Dear colleague,

Close to a minimum with positive curvature, a Newton step on the orbitals leaves an error at most of the order of the square of the old one. For a fixed Hamiltonian with a gap, the square becomes a cube. The seven problems below give you both results and apply them to the Hückel model of ethylene.

My conventions are these. The energy $E$ is a smooth function of real parameters, with gradient $g$ and Hessian $H$. The Newton step $K$ solves

$$HK=-g$$

and is taken in full, without damping. The norm of a vector or of a matrix of rotation angles is the root of the sum of its squared entries, and Hessians carry the associated operator norm. Orbitals are real, bases are orthonormal, and angles are in radians.

### Problem 1. The quadratic bound

Let $x_*$ be a stationary point. Suppose that throughout the ball $\|x-x_*\|\le r$ the lowest eigenvalue of $H$ is at least $m>0$, and that $\|H(x)-H(y)\|\le L\|x-y\|$ there. Bound the error after one step.

**Solution.** Put $d=x-x_*$ and $e=\|d\|$. Since $g(x_*)=0$,

$$g(x)=\int_0^1 H(x_*+sd)\,d\;\mathrm ds .$$

The new error $d_{\rm new}=d-H(x)^{-1}g(x)$ is therefore

$$d_{\rm new}=H(x)^{-1}\int_0^1\big[H(x)-H(x_*+sd)\big]\,d\;\mathrm ds .$$

The inverse has norm at most $1/m$, and the bracket at most $L(1-s)e$. The integral of $1-s$ is $1/2$, so

$$e_{\rm new}\le\frac{L}{2m}\,e^2 . \tag{1}$$

If you start inside the ball with $e<2m/L$, each step reduces the error by a factor that is below one and itself decreases. The iterates stay in the ball and converge at least quadratically.

### Problem 2. The term that sets the order

For a single parameter, let $a_n$ be the $n$th derivative of $E$ at $x_*$, with $a_2>0$. Expand $d_{\rm new}$ in powers of $d$.

**Solution.** Insert $E'=a_2d+a_3d^2/2+a_4d^3/6+\dots$ and its derivative into $d_{\rm new}=(dE''-E')/E''$. The terms linear in $d$ cancel in the numerator, leaving $a_3d^2/2+a_4d^3/3+\dots$ Division by $E''=a_2+a_3d+\dots$ gives

$$d_{\rm new}=\frac{a_3}{2a_2}\,d^2+\left(\frac{a_4}{3a_2}-\frac{a_3^2}{2a_2^2}\right)d^3+O(d^4). \tag{2}$$

Convergence is quadratic if $a_3\neq0$. If the cubic term of the energy vanishes at the solution, convergence is at least cubic, and the coefficient of $d^3$ is $a_4/3a_2$.

### Problem 3. The energy of a fixed Hamiltonian

Let $h$ be a real symmetric matrix that does not depend on the orbitals. In the basis of the current doubly occupied (o) and virtual (v) orbitals it has blocks $h_{oo}$, $h_{vv}$ and $h_{vo}=h_{ov}^T$, and $E=2\,\mathrm{tr}\,h_{oo}$. Rotate the orbitals by

$$\exp\begin{pmatrix}0&-K^T\\K&0\end{pmatrix}$$

and expand the energy through third order in $K$.

**Solution.** The exponential series gives the new occupied orbitals the components $A=1-\tfrac12K^TK+\dots$ along the old occupied ones and $B=K-\tfrac16KK^TK+\dots$ along the old virtual ones. Their energy is

$$E(K)=2\,\mathrm{tr}\big(A^Th_{oo}A+2B^Th_{vo}A+B^Th_{vv}B\big).$$

Define the linear map $S(K)=h_{vv}K-Kh_{oo}$ and collect powers:

$$E(K)=E(0)+4\,\mathrm{tr}(K^Th_{vo})+2\,\mathrm{tr}\big(K^TS(K)\big)-\tfrac83\,\mathrm{tr}(K^TKK^Th_{vo})+O(\|K\|^4).$$

You can read off $g=4h_{vo}$ and $H=4S$, so the Newton equation is

$$S(K)=-h_{vo}. \tag{3}$$

The cubic term contains the same block $h_{vo}$ as the gradient, and so vanishes at every stationary point.

The eigenvalues of $S$ are the eigenvalues of $h_{vv}$ minus those of $h_{oo}$. At the ground state the lowest Hessian eigenvalue is thus $4\Delta$, where $\Delta$ is the gap between the highest occupied and lowest virtual levels.

### Problem 4. Cubic convergence for any number of orbitals

Assume $\Delta>0$. After each step, let the rotated orbitals become the new reference basis. Show that convergence near the ground state is at least cubic.

**Solution.** The coordinates now change at every step, so I compare the Newton step directly with the smallest rotation $K_*$ that reaches the ground state. Put $e=\|K_*\|$. For small $e$, the occupied space of the ground state is spanned by the columns of $\begin{pmatrix}1\\Z\end{pmatrix}$, where

$$Z=B(K_*)A(K_*)^{-1}=K_*+\tfrac13K_*K_*^TK_*+O(e^5).$$

Because $h$ maps this space into itself, $h_{vo}+h_{vv}Z=Z(h_{oo}+h_{ov}Z)$, or

$$h_{vo}+S(Z)=Zh_{ov}Z .$$

This shows first that $h_{vo}=O(e)$, and then that $h_{vo}=-S(K_*)+O(e^3)$. Eliminating the first term with (3) gives $S(Z-K)=Zh_{ov}Z$. The gap keeps $S^{-1}$ bounded for small $e$, and hence

$$K-K_*=\tfrac13K_*K_*^TK_*+S^{-1}\big(K_*\,S(K_*)^TK_*\big)+O(e^5). \tag{4}$$

Both terms are of third order. The orbitals depend smoothly on $K$, so the rotation still needed is of the order of $\|K-K_*\|$, and $e_{\rm new}=O(e^3)$.

### Problem 5. Two levels

Take two site orbitals $\chi_1,\chi_2$ with equal energies $\alpha$, coupled by $\beta=-b<0$ and holding two electrons. Find the Newton map, the region of positive curvature, and the interval around the minimum in which each step reduces the error.

**Solution.** The bonding and antibonding orbitals $\phi_\pm=(\chi_1\pm\chi_2)/\sqrt2$ have energies $\alpha\mp b$. Occupy $\psi=\phi_+\cos t+\phi_-\sin t$, where $t$ matters modulo $\pi$. Then

$$E=2\alpha-2b\cos2t,\qquad E'=4b\sin2t,\qquad E''=8b\cos2t .$$

Within the period $|t|\le\pi/2$, the curvature is positive if and only if $|t|<\pi/4$. Rotations in a plane add, so $K$ is an increment of $t$:

$$t_{\rm new}=t-\tfrac12\tan2t=-\tfrac43t^3+O(t^5). \tag{5}$$

The coefficient agrees with (2), where $a_2=8b$, $a_3=0$ and $a_4=-32b$. It also agrees with (4), where $K_*=-t$ and the two terms contribute $1/3$ and $1$.

For $0<|t|<\pi/4$ the step overshoots the minimum, and

$$\left|\frac{t_{\rm new}}{t}\right|=\frac{\tan2t}{2|t|}\,\mathrm{sgn}(t)-1 .$$

This ratio rises monotonically from zero to infinity with $|t|$. It equals one at the angle $t_c$ given by

$$\tan2t_c=4t_c ,$$

whose root in this interval is $t_c$ = 0.5828. Every start with $|t|<t_c$ converges to the minimum, while a start at $t_c$ alternates between $t_c$ and $-t_c$. The boundary of positive curvature, $\pi/4$ = 0.7854, lies farther out.

### Problem 6. How self-consistency restores the square

Change the site energies to $\alpha-\delta$ and $\alpha+\delta$, with $\delta\ge0$. Let two electrons on the same site repel with energy $U\ge0$, and keep both in the orbital $\psi$. Find the order of convergence. Evaluate it for a model dimer on a semiconductor surface, with one orbital on each of two inequivalent atoms and the assumed parameters $b$ = 0.5 eV, $\delta$ = 0.5 eV and $U$ = 1 eV.

**Solution.** The site amplitudes are $c_{1,2}=(\cos t\pm\sin t)/\sqrt2$, and the repulsion adds $U(c_1^4+c_2^4)$ to the energy. Thus

$$E=2\alpha-2b\cos2t-2\delta\sin2t+\tfrac12U(1+\sin^22t),$$

$$E'=4b\sin2t-4\delta\cos2t+U\sin4t,$$

$$E''=8b\cos2t+8\delta\sin2t+4U\cos4t,$$

$$E'''=-4E'-12U\sin4t .$$

Write the gradient as $E'=4\cos2t\,\big(b\tan2t+\tfrac12U\sin2t-\delta\big)$. On $0\le t<\pi/4$ the bracket rises from $-\delta$ to infinity with positive slope. It therefore has one root $t_*$ there, and $E''(t_*)>0$. With $d=t-t_*$, equation (2) gives

$$d_{\rm new}=Cd^2+O(d^3),\qquad C=-\frac{6U\sin4t_*}{E''(t_*)} . \tag{6}$$

You have three cases:

- For $U=0$ the Hamiltonian is fixed and $C=0$, as Problem 4 requires.
- For $\delta=0$ the energy is even in $t$, so $t_*=0$ and again $C=0$. The coefficient of $d^3$ is $-8(b+2U)/[3(2b+U)]$.
- For $U>0$ and $\delta>0$ we have $0<t_*<\pi/4$, so $C\ne0$ and convergence is quadratic.

The model dimer belongs to the third case. It has $t_*$ = 0.244, $E''(t_*)$ = 7.65 eV and $C$ = −0.650.

### Problem 7. Ethylene

Describe the π bond of ethylene by the Hückel model of Problem 5, with one $2p$ orbital on each carbon atom and an assumed $b$ = 2.5 eV. Iterate from $t_0$ = 0.2, and compare with the model dimer started at the same displacement from its minimum. Then restart ethylene from $t_0$ = 0.6.

**Solution.** The ethylene angles follow from (5), and the energy above the minimum is $4b\sin^2t$. The dimer angles follow from $t_{\rm new}=t-E'/E''$ with the derivatives of Problem 6.

| Step $k$ | Ethylene, $t_k$ | Ethylene, energy error (eV) | Dimer, $d_k$ |
|---|---|---|---|
| 0 | 0.2 | 0.395 | 0.2 |
| 1 | −0.0114 | 0.00130 | −0.0638 |
| 2 | 1.97 × 10⁻⁶ | 3.90 × 10⁻¹¹ | −0.00182 |
| 3 | −1.03 × 10⁻¹⁷ | 1.05 × 10⁻³³ | −2.14 × 10⁻⁶ |

For ethylene, $t_2/t_1^3$ = −1.334, close to the limit $-4/3$ of (5). For the dimer, $d_3/d_2^2$ = −0.644, close to the value of $C$ from (6).

To apply (1) to ethylene, take the interval $|t|\le r<\pi/4$. There $m=8b\cos2r$ and $L=\max|E'''|=16b\sin2r$, so $L/2m=\tan2r$. Choosing $r=|t|$ gives

$$|t_{\rm new}|\le t^2\tan2|t| .$$

For the first step this bound is 0.0169, against the actual 0.0114. The bound is itself cubic for small $t$, because $L$ shrinks in proportion to the interval when the cubic term of the energy vanishes.

The error after one step is plotted against the starting displacement on logarithmic axes, for ethylene and for the model dimer with $b$ = 0.5 eV, $\delta$ = 0.5 eV and $U$ = 1 eV. For small errors the ethylene curve has slope 3 and runs just below its bound. The dimer curve approaches $|C|d_0^2$, of slope 2, so the closer you start, the further the dimer lags behind.

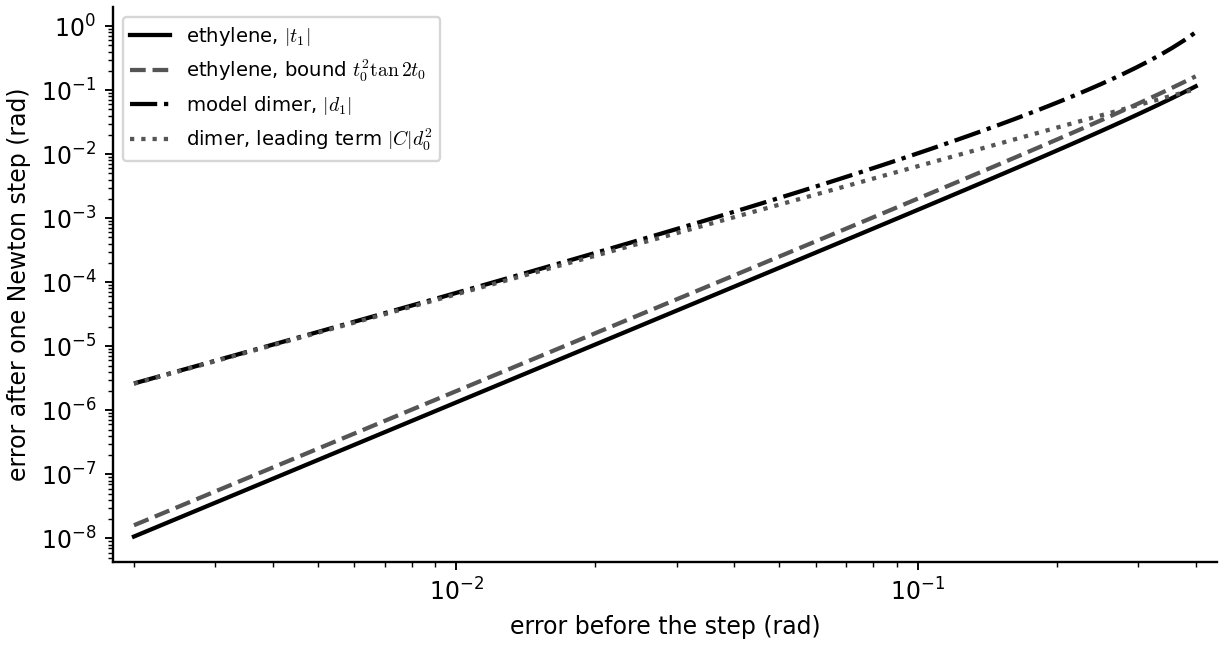

The second start lies between $t_c$ and $\pi/4$. Although the curvature there is positive, the first step goes to $t_1$ = −0.686 and raises the energy by 0.825 eV. The next step goes to $t_2$ = 1.80, which is within $t_c$ of $\pi/2$. Since $\tan2t$ has period $\pi/2$, the convergence argument of Problem 5 holds around $\pi/2$ as well. This run therefore converges to the doubly occupied antibonding orbital, the maximum of the energy.

Neither $\alpha$ nor $b$ appears in the map (5). Whatever values you give them, with $b>0$, Newton's method converges cubically to the bonding orbital of the Hückel model of ethylene from every start less than 33.4 degrees away from it.